Unwinding a spin cycloid: limits and scaling

Let the magnetic order vector of a multiferroic rotate in a fixed plane, at angle θ(x) from the easy axis. For an infinite sample with constant positive stiffness A, chiral coupling D and anisotropy K, we minimize the spatial average ⟨w⟩ of the energy density

w = Aθ′² − Dθ′ + K sin²θ.

Scales

At K = 0 the minimum has θ′ = q₀ = (D/2)/A. The period, defined as a full 2π turn, is L₀ = 4πA/D. Measuring x in units of 1/q₀ and w in units of Aq₀² leaves one parameter,

u = K/(Aq₀²) = 4AK/D².

Small K, small A and large D are therefore the same limit, and a critical anisotropy must scale as D²/A.

Threshold

The Euler–Lagrange equation has the first integral Aθ′² − K sin²θ = C. Solutions with C ≤ 0 have no mean winding and cannot undercut the uniform state, whose energy is zero. For C > 0 and θ′ > 0, define

J(C) = 2∫√[A(C + K sin²θ)] dθ,

integrated over one turn. The period is L = dJ/dC, and ⟨w⟩ = (J − 2πD)/L − C. Hence

d⟨w⟩/dC = −(J − 2πD)(dL/dC)/L².

Since dL/dC < 0, the minimum lies at J = 2πD, where ⟨w⟩ = −C. As J increases from J(0) = 8√(AK), this root exists for K below

K_c = (πD/4)²/A = π⁴A/L₀².  (1)

Put κ = K/K_c = 4u/π² and m = K/(K + C). With F(m) and E(m) the complete elliptic integrals of the first and second kinds, of parameter m (the squared modulus), J = 8√(AK/m) E and L = 4√(Am/K) F. At the minimum,

κ = m/E²,  L/L₀ = 4FE/π²,  ⟨w⟩ = −K(1 − m)/m.  (2)

Weak anisotropy

The series (2/π)F = 1 + m/4 + 9m²/64 + … and (2/π)E = 1 − m/4 − 3m²/64 − … give m = u − u²/2 + 7u³/32 + …, so

L/L₀ ≈ 1 + u²/32 = 1 + π⁴κ²/512,  (3)

⟨w⟩/(Aq₀²) ≈ −1 + u/2 − u²/32.

The energy changes at first order, the period at second.

Near threshold

For p = 1 − m → 0, F ≈ Λ = ln(4/√p) and E ≈ 1 + p(Λ − 1/2)/2. Then ε = 1 − κ ≈ p(Λ + 1/2). With y = π²L/(2L₀) ≈ 2Λ, this becomes ε ≈ 8(1 + y)exp(−y). Iterating once from y = λ = ln(8/ε) gives

L/L₀ ≈ (2/π²)[λ + ln(1 + λ)].  (4)

The period diverges logarithmically, so the mean winding 2π/L vanishes continuously.

Strong anisotropy

For κ > 1 the ground state is uniform. A single 180° wall of the sense favored by D, with θ rising from 0 to π, has C = 0 and θ′ = (sin θ)/δ, with width δ = √(A/K). Its energy per area is

σ = 4√(AK) − πD = 4√(AK)(1 − 1/√κ).

It vanishes at K_c; at large κ the relative chiral correction decays as 1/√κ.

A 20 nm cycloid

Take a model with L₀ = 20 nm and an assumed A = 2 pJ/m. Then D = 1.26 mJ/m², K_c = 487 kJ/m³, and δ = L₀/π² = 2.03 nm at threshold. If a strain s supplies K = Bs, with an assumed B = 30 MJ/m³, unwinding requires s = 1.62%.

The periods, in nm, are independent of A at given κ and L₀:

κ | Eq. (2) | Eq. (3) | Eq. (4)
0.5 | 21.1 | 21.0 | 16.6
0.9 | 26.7 | 23.1 | 24.6
0.99 | 36.6 | 23.7 | 35.4
0.9999 | 56.7 | 23.8 | 55.9

Define the crossover between the quadratic and logarithmic regimes by the intersection of (3) and (4). It lies at κ = 0.855, where both give 22.8 nm, below the 25.3 nm of (2). Doubling the period requires K to come within 0.46% of K_c.

The crossover between the two regimes shows in a plot of the periods (2), (3) and (4) against ε = 1 − κ on a logarithmic axis, at fixed L₀ = 20 nm. The approximations intersect at ε = 0.145, where both lie below the exact curve. At larger ε the quadratic form (3) is the closer one; toward threshold it levels off at 23.8 nm, while (4) follows the logarithmic growth of the exact period.

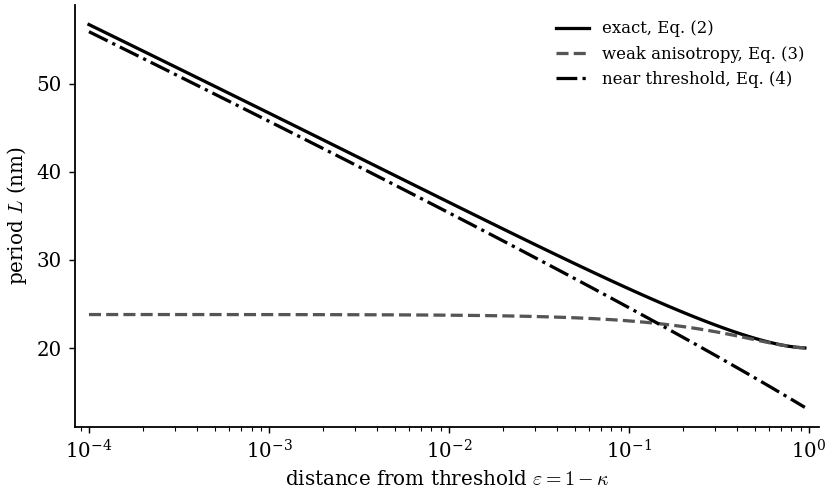

